## The model

**Student:** A Ti³⁺ polaron is one electron in a threefold degenerate $t_{2g}$ shell. With three orbitals and two vibrations, I don't see how a shift of the oscillators can remove the coupling. What are you assuming?

**Lecturer:** Four things.

1. The sites form a simple cubic lattice of octahedra with spacing $a_0$. Each has three degenerate orbitals $\gamma=xy,yz,zx$, empty until carriers are added. The operator $c^\dagger_{i\gamma\sigma}$ creates a carrier of spin $\sigma$ on site $i$, and $n_{i\gamma}=n_{i\gamma\uparrow}+n_{i\gamma\downarrow}$.
2. Each site has its own pair of $e$ modes $\mathbf Q=(Q_\theta,Q_\epsilon)$, transforming like $3z^2-r^2$ and $\sqrt3(x^2-y^2)$. They are harmonic, with mass $M$ and frequency $\omega$, independent of the modes of other sites, and coupled linearly to the orbitals of their own site.
3. Carriers interact on the same site and not between sites.
4. A carrier hops, keeping its orbital and spin, to the four neighbours in the plane of its orbital, with amplitude $-t$ and $t>0$.

I drop the site index when one site is meant.

**Student:** A linear coupling is a matrix in orbital space for each mode. Why should the two matrices commute?

**Lecturer:** Symmetry makes both diagonal. The twofold rotations about the cube axes leave $Q_\theta$ and $Q_\epsilon$ unchanged. For any two different orbitals, one of these rotations reverses the sign of one orbital and not of the other, so the matrix element between them vanishes.

The fourfold rotation about $z$ keeps $n_{xy}$ and $Q_\theta$ but reverses $Q_\epsilon$, so $xy$ couples to $Q_\theta$ alone. The threefold rotation permutes the orbitals and turns the $\mathbf Q$ plane by a third of a turn. The coupling is therefore $F\,\mathbf A\cdot\mathbf Q$, with one constant $F$, which I take positive, and

$$\mathbf A=\sum_\gamma n_\gamma\mathbf e_\gamma,\qquad \mathbf e_{xy}=(1,0),\qquad \mathbf e_{yz},\ \mathbf e_{zx}=\left(-\tfrac12,\pm\tfrac{\sqrt3}{2}\right).$$

These are unit vectors, with $\mathbf e_\gamma\cdot\mathbf e_{\gamma'}=-\tfrac12$ for $\gamma\ne\gamma'$.

For one carrier the potential $\tfrac12M\omega^2\mathbf Q^2+F\,\mathbf e_\gamma\cdot\mathbf Q$ has its minimum at $\mathbf Q=-Q_0\mathbf e_\gamma$, where it equals $-E_{JT}$:

$$Q_0=\frac{F}{M\omega^2},\qquad E_{JT}=\frac{F^2}{2M\omega^2}.$$

Now write $\mathbf Q=\sqrt{\hbar/2M\omega}\,(\mathbf b+\mathbf b^\dagger)$, with one boson operator for each mode, and drop the zero-point energy. The Hamiltonian of a site becomes

$$H_{\rm site}=\hbar\omega\,\mathbf b^\dagger\cdot\mathbf b+g\hbar\omega\,\mathbf A\cdot(\mathbf b+\mathbf b^\dagger)+H_C,\qquad g^2=\frac{E_{JT}}{\hbar\omega}.\tag{1}$$

**Student:** And what goes into $H_C$? Two numbers $U$ and $U'$ cannot describe exchange.

**Lecturer:** I take four terms, with $\mathbf s_\gamma$ the spin in orbital $\gamma$ in units of $\hbar$:

$$H_C=U\sum_\gamma n_{\gamma\uparrow}n_{\gamma\downarrow}+U'\sum_{\gamma<\gamma'}n_\gamma n_{\gamma'}+H_J+H_P,$$

$$H_J=-J\sum_{\gamma<\gamma'}\left(2\,\mathbf s_\gamma\cdot\mathbf s_{\gamma'}+\tfrac12n_\gamma n_{\gamma'}\right),\qquad H_P=J_P\sum_{\gamma\ne\gamma'}c^\dagger_{\gamma\uparrow}c^\dagger_{\gamma\downarrow}c_{\gamma'\downarrow}c_{\gamma'\uparrow}.$$

I assume $U'>J\ge0$ and $J_P\ge0$. The first three terms conserve each $n_\gamma$, whereas the pair transfer $H_P$ moves two carriers from one orbital to another. I set $J_P=0$ first and restore it afterwards.

## The transformation

**Lecturer:** The Lang–Firsov transformation is $\tilde O=e^SOe^{-S}$, with

$$S=g\sum_i\mathbf A_i\cdot(\mathbf b_i^\dagger-\mathbf b_i).$$

It is unitary because $S^\dagger=-S$. Expand it as $\tilde O=O+[S,O]+\tfrac12[S,[S,O]]+\dots$

**Student:** That is an infinite series in $g$, and I don't want to assume that $g$ is small.

**Lecturer:** You need not. The first commutator is $[S,\mathbf b]=-g\mathbf A$. Both components of $\mathbf A$ are sums of occupation numbers, so they commute with each other and with $S$, and the series stops. For the fermions, $[n_\gamma,c_{\gamma\sigma}]=-c_{\gamma\sigma}$ shows that each commutator multiplies $c_{\gamma\sigma}$ by $-g\,\mathbf e_\gamma\cdot(\mathbf b^\dagger-\mathbf b)$, so the series sums to an exponential:

$$\tilde{\mathbf b}=\mathbf b-g\mathbf A,\qquad \tilde c_{\gamma\sigma}=c_{\gamma\sigma}X_\gamma,\qquad X_\gamma=e^{-g\,\mathbf e_\gamma\cdot(\mathbf b^\dagger-\mathbf b)}.\tag{2}$$

With $J_P=0$, both $\mathbf A$ and $H_C$ commute with $S$ and stay as they are. The first two terms of (1) turn into

$$\hbar\omega(\mathbf b^\dagger-g\mathbf A)\cdot(\mathbf b-g\mathbf A)+g\hbar\omega\,\mathbf A\cdot(\mathbf b+\mathbf b^\dagger-2g\mathbf A)=\hbar\omega\,\mathbf b^\dagger\cdot\mathbf b-E_{JT}\mathbf A^2.$$

The terms linear in the bosons cancel, and the elastic cost $E_{JT}\mathbf A^2$ combines with the coupling energy $-2E_{JT}\mathbf A^2$. This is an operator identity, valid for any $g$ and any filling of the site.

## Two carriers on one site

**Student:** Where is the interaction between carriers in that?

**Lecturer:** In the square. Use the scalar products of the $\mathbf e_\gamma$, and $n_\gamma^2=n_\gamma+2n_{\gamma\uparrow}n_{\gamma\downarrow}$:

$$\mathbf A^2=\sum_\gamma n_\gamma^2-\sum_{\gamma<\gamma'}n_\gamma n_{\gamma'}=\sum_\gamma n_\gamma+2\sum_\gamma n_{\gamma\uparrow}n_{\gamma\downarrow}-\sum_{\gamma<\gamma'}n_\gamma n_{\gamma'}.$$

Collecting terms gives

$$\tilde H_{\rm site}=\hbar\omega\,\mathbf b^\dagger\cdot\mathbf b-E_{JT}\sum_\gamma n_\gamma+U_{\rm eff}\sum_\gamma n_{\gamma\uparrow}n_{\gamma\downarrow}+U'_{\rm eff}\sum_{\gamma<\gamma'}n_\gamma n_{\gamma'}+H_J,$$

$$\boxed{U_{\rm eff}=U-2E_{JT},\qquad U'_{\rm eff}=U'+E_{JT}.}\tag{3}$$

**Student:** The plus sign looks wrong. Letting the lattice relax cannot raise the energy.

**Lecturer:** It lowers the energy, but by less than it does for two separate polarons, which gain $2E_{JT}$ together. Two carriers in one orbital push the octahedron the same way: $\mathbf A^2=4$, and they gain $4E_{JT}$. Two carriers in different orbitals partly cancel each other's force: $\mathbf A^2=1+1-1=1$, and they gain $E_{JT}$. Relative to separate polarons these are changes of $-2E_{JT}$ and $+E_{JT}$.

Let $\Delta$ be the energy of two carriers on one site minus that of two polarons on different sites, at $t=0$. An on-site bipolaron means $\Delta<0$. For carriers in different orbitals, $\mathbf s_\gamma\cdot\mathbf s_{\gamma'}$ is $\tfrac14$ in the triplet and $-\tfrac34$ in the singlet, so $H_J$ contributes $-J$ or $+J$:

| Pair | $\Delta$ |
|---|---|
| Same orbital, singlet | $U-2E_{JT}$ |
| Different orbitals, triplet | $U'+E_{JT}-J$ |
| Different orbitals, singlet | $U'+E_{JT}+J$ |

The last two are positive because $U'>J$. For $J_P=0$ and $t=0$, an on-site bipolaron therefore exists if and only if

$$\boxed{2E_{JT}>U.}\tag{4}$$

## Band narrowing

**Student:** You have removed the coupling from the sites, but a unitary transformation cannot make it disappear.

**Lecturer:** It has moved into the hopping. By (2),

$$\tilde H_t=-t\sum_{\gamma\sigma}\sum_{\langle ij\rangle_\gamma}\left(c^\dagger_{i\gamma\sigma}c_{j\gamma\sigma}\,X^\dagger_{i\gamma}X_{j\gamma}+\text{h.c.}\right),$$

where $\langle ij\rangle_\gamma$ runs over the bonds parallel to the plane of orbital $\gamma$. I now assume $t\ll\hbar\omega$ and work to first order in $t$. I define $t^*$ as the thermal mean of the amplitude for a hop that leaves all phonon numbers unchanged, with the shifted oscillators in equilibrium at temperature $T$.

The two modes of a site are degenerate, so I may choose one of them along $\mathbf e_\gamma$. The perpendicular one drops out of $X_\gamma$. Each site then contributes one operator $D(\lambda)=e^{\lambda(b^\dagger-b)}$ with $\lambda=\pm g$. Since $[b,b^\dagger]=1$, the Baker–Campbell–Hausdorff formula gives

$$D(\lambda)=e^{-\lambda^2/2}\,e^{\lambda b^\dagger}e^{-\lambda b}.\tag{5}$$

In a state with $m$ phonons, the diagonal element collects equal powers of $b^\dagger$ and $b$. With $\langle m|b^{\dagger p}b^p|m\rangle=m!/(m-p)!$, it is

$$\langle m|D(\lambda)|m\rangle=e^{-\lambda^2/2}\sum_{p=0}^m\binom mp\frac{(-\lambda^2)^p}{p!}.$$

The thermal weight of this state is $(1-w)w^m$, with $w=e^{-\hbar\omega/k_BT}$. Differentiating the geometric series $p$ times gives $\sum_m\binom mp w^m=w^p/(1-w)^{p+1}$. The thermal mean of $\binom mp$ is thus $\bar n^p$, where $\bar n=w/(1-w)$ is the Bose occupation, and

$$\langle D(\lambda)\rangle_T=e^{-\lambda^2/2}\sum_{p=0}^\infty\frac{(-\lambda^2\bar n)^p}{p!}=e^{-\lambda^2(2\bar n+1)/2}.$$

**Student:** So the exponent is $g^2/2$ at zero temperature?

**Lecturer:** For one site. A hop removes the distortion on one site and creates it on another. The two sets of oscillators are independent, so their averages multiply. With $2\bar n+1=\coth(\hbar\omega/2k_BT)$,

$$\boxed{t^*=t\exp\left[-\frac{E_{JT}}{\hbar\omega}\coth\frac{\hbar\omega}{2k_BT}\right].}\tag{6}$$

The factor is the same for all three orbitals, because each $\mathbf e_\gamma$ has unit length. Measured from $-E_{JT}$, the band built from this amplitude is

$$\varepsilon_{\mathbf k}=-2t^*(\cos k_1a_0+\cos k_2a_0),$$

where $k_1$ and $k_2$ lie in the plane of the orbital. Its width is $8t^*$ in place of $8t$, and it shrinks on heating because $\bar n$ grows.

**Student:** But $t^*$ is exponentially small in $g^2$. Why shouldn't the second order in $t$ overwhelm it?

**Lecturer:** Compute it at $T=0$, where $t^*=te^{-g^2}$. There the phonon-free states are degenerate at $t=0$ and lie at least $\hbar\omega$ below the rest, so (6) is first-order degenerate perturbation theory. Second order consists of two hops through a state with phonons. If the carrier returns to its starting site, the term is the same on every site and shifts the band rigidly.

For a path $i\to j\to l$ with $l\ne i$, the end sites are each acted on once and must be left without phonons, which gives $e^{-g^2/2}$ apiece. The middle site holds $m\ge1$ phonons between the hops, with weight $|\langle m|D(g)|0\rangle|^2=e^{-g^2}g^{2m}/m!$ from (5). The path has the amplitude $-t_2$, where

$$t_2=\frac{t^2}{\hbar\omega}\,e^{-2g^2}\sum_{m=1}^\infty\frac{g^{2m}}{m\cdot m!}<\frac{t}{\hbar\omega}\,t^*.\tag{7}$$

The inequality holds because the sum is smaller than $e^{g^2}$. Each such path is thus weaker than the direct hop by at least the factor $t/\hbar\omega$, whatever the coupling.

## Two objections to the binding condition

**Student:** Two free polarons at the band bottom have the energy $-8t^*$. A pair on one site gives that up. Shouldn't (4) read $2E_{JT}>U+8t^*$?

**Lecturer:** That would be the condition for a pair forced to stay on one site, but the pair can spread. Take $T=0$, $J_P=0$ and $|U_{\rm eff}|\ll\hbar\omega$, so that the paired and the separated phonon-free states are nearly degenerate. The operator $X_\gamma$ does not depend on the occupation, so to first order in $t$ every hop has the amplitude $-t^*$.

If $U_{\rm eff}\ge0$, the interaction is a non-negative operator, and no state lies below $-8t^*$. For $U_{\rm eff}<0$, put two carriers with momenta $\pm\mathbf k$ and opposite spins in the same orbital, in one plane of $N$ sites. Their amplitude $\psi_{\mathbf k}$ at the energy $-8t^*-B$ obeys

$$(B+8t^*+2\varepsilon_{\mathbf k})\,\psi_{\mathbf k}=-\frac{U_{\rm eff}}{N}\sum_{\mathbf k'}\psi_{\mathbf k'}.$$

Divide by the bracket and sum over $\mathbf k$:

$$1=-U_{\rm eff}\,G(B),\qquad G(B)=\frac1N\sum_{\mathbf k}\frac{1}{B+8t^*+2\varepsilon_{\mathbf k}}.$$

Near $\mathbf k=0$ the denominator is $B+2t^*a_0^2k^2$. In an infinite plane, $G$ therefore diverges as $\ln(t^*/B)/(8\pi t^*)$ when $B\to0$, and it falls monotonically to zero as $B$ grows. Every negative $U_{\rm eff}$ has a solution with binding energy $B>0$. With the planar hopping of premise 4, the threshold (4) is unchanged to first order in $t$.

**Student:** Then restore $J_P$. It changes the orbital occupations, so it cannot commute with $S$.

**Lecturer:** It does not, and the transformation then leaves phonon operators in the site Hamiltonian. We can still bound the pair energy at $t=0$. The term $H_P$ annihilates pairs in different orbitals, so their energies stand. Among the three doubly occupied orbitals it is a matrix with zeros on the diagonal and $J_P$ elsewhere, whose eigenvalues are $2J_P$, $-J_P$ and $-J_P$. The lowest eigenvalue of a sum of Hermitian operators is at least the sum of their lowest eigenvalues, so $\Delta\ge U_{\rm eff}-J_P$.

For an upper bound, use the three phonon-free pair states of the transformed Hamiltonian as trial states. By (2), a transfer from $\gamma'$ to $\gamma$ carries the operator $\exp[2g(\mathbf e_\gamma-\mathbf e_{\gamma'})\cdot(\mathbf b^\dagger-\mathbf b)]$. Since $|\mathbf e_\gamma-\mathbf e_{\gamma'}|^2=3$, this is a displacement with $\lambda^2=12g^2$, and (5) gives it the vacuum expectation value $e^{-6g^2}$. The variational principle then completes the bounds on the lowest same-orbital pair:

$$U-2E_{JT}-J_P\ \le\ \Delta\ \le\ U-2E_{JT}-J_P\,e^{-6g^2}.\tag{8}$$

With pair transfer, $2E_{JT}>U$ remains sufficient for binding, and $2E_{JT}>U-J_P$ is necessary.

## A Ti³⁺ polaron in a model of BaTiO₃

**Student:** What does this give for barium titanate?

**Lecturer:** The compiled lattice constants of tetragonal BaTiO₃ are $a=$ 3.994 Å and $c=$ 4.034 Å (room temperature, listed by Wikipedia). To meet premise 1, I replace the cell by a cube of the same volume, with $a_0=(a^2c)^{1/3}=$ 4.007 Å.

The energies are assumed parameters: $\hbar\omega=$ 60 meV, $E_{JT}=$ 120 meV, $U=$ 3 eV, $U'=$ 2 eV, $J=$ 0.5 eV and $J_P=$ 0.5 eV. I also assume $t=$ 5 meV, chosen to meet the premise $t\ll\hbar\omega$. All the results that follow belong to this model. Its dimensionless parameters are $g^2=$ 2.0 and $t/\hbar\omega=$ 0.083.

For the distortion, let $u$ denote the outward displacements of the six oxygen atoms, and normalise the mode as

$$Q_\theta=\frac{2u_{+z}+2u_{-z}-u_{+x}-u_{-x}-u_{+y}-u_{-y}}{\sqrt{12}}.$$

Then $M$ is the oxygen mass, 16 amu, and $Q_0=\sqrt{2E_{JT}/M\omega^2}=$ 0.132 Å. An $xy$ electron draws each of the two oxygen atoms on the $z$ axis inward by $Q_0/\sqrt3=$ 0.076 Å, which is 3.8% of the Ti–O distance $a_0/2$.

Equation (6) gives the narrowing:

| Case | $t^*/t$ | Bandwidth (meV) |
|---|---|---|
| No coupling | 1 | 40 |
| $T=0$ | 0.135 | 5.41 |
| $T=$ 300 K | 0.0876 | 3.50 |

At $T=0$, equation (7) gives $t_2/t^*=$ 0.042 for each two-hop path.

**Student:** And do two of these polarons share a titanium site?

**Lecturer:** Equation (3) gives $U_{\rm eff}=$ 2.76 eV and $U'_{\rm eff}=$ 2.12 eV. A pair in different orbitals costs 1.62 eV as a triplet and 2.62 eV as a singlet. By (8), the lowest same-orbital pair costs between 2.26 and 2.76 eV. Binding would need $E_{JT}$ above 1.50 eV without pair transfer, and above at least 1.25 eV with it, against the assumed 0.12 eV. Every $\Delta$ is positive, so the model has no on-site bipolaron, while the same coupling narrows its band by a factor of 11.4 at 300 K.

Compare pairs in different orbitals with the lowest pair in one orbital, in this plot of $\Delta$ against $E_{JT}$ at $t=0$, with $\hbar\omega$, $U$, $U'$, $J$ and $J_P$ held at their assumed values. The singlet and triplet in different orbitals only grow more costly with the coupling, whereas the same-orbital pair lies between the two bounds (8), which fall through zero at 1.25 and 1.50 eV. Binding sets in between these two values, far to the right of the assumed $E_{JT}=$ 0.12 eV.

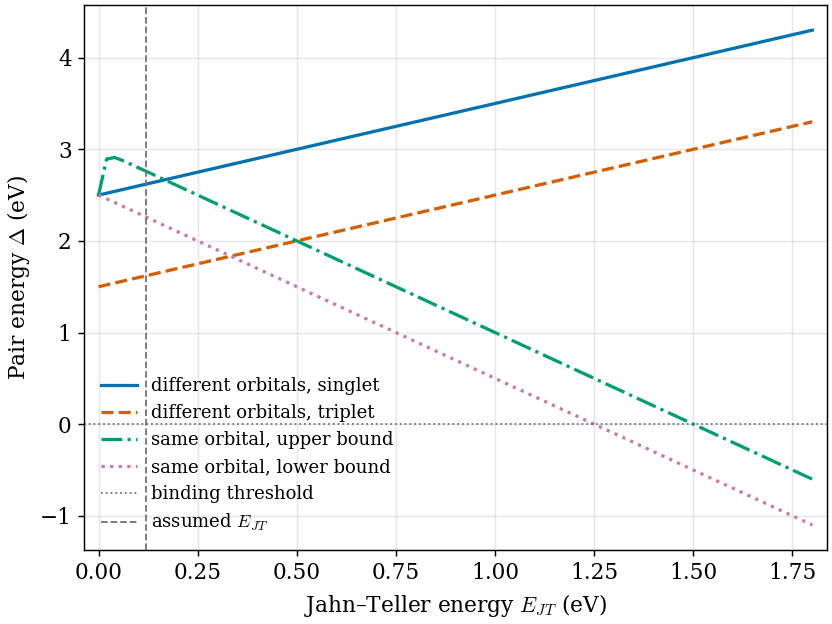

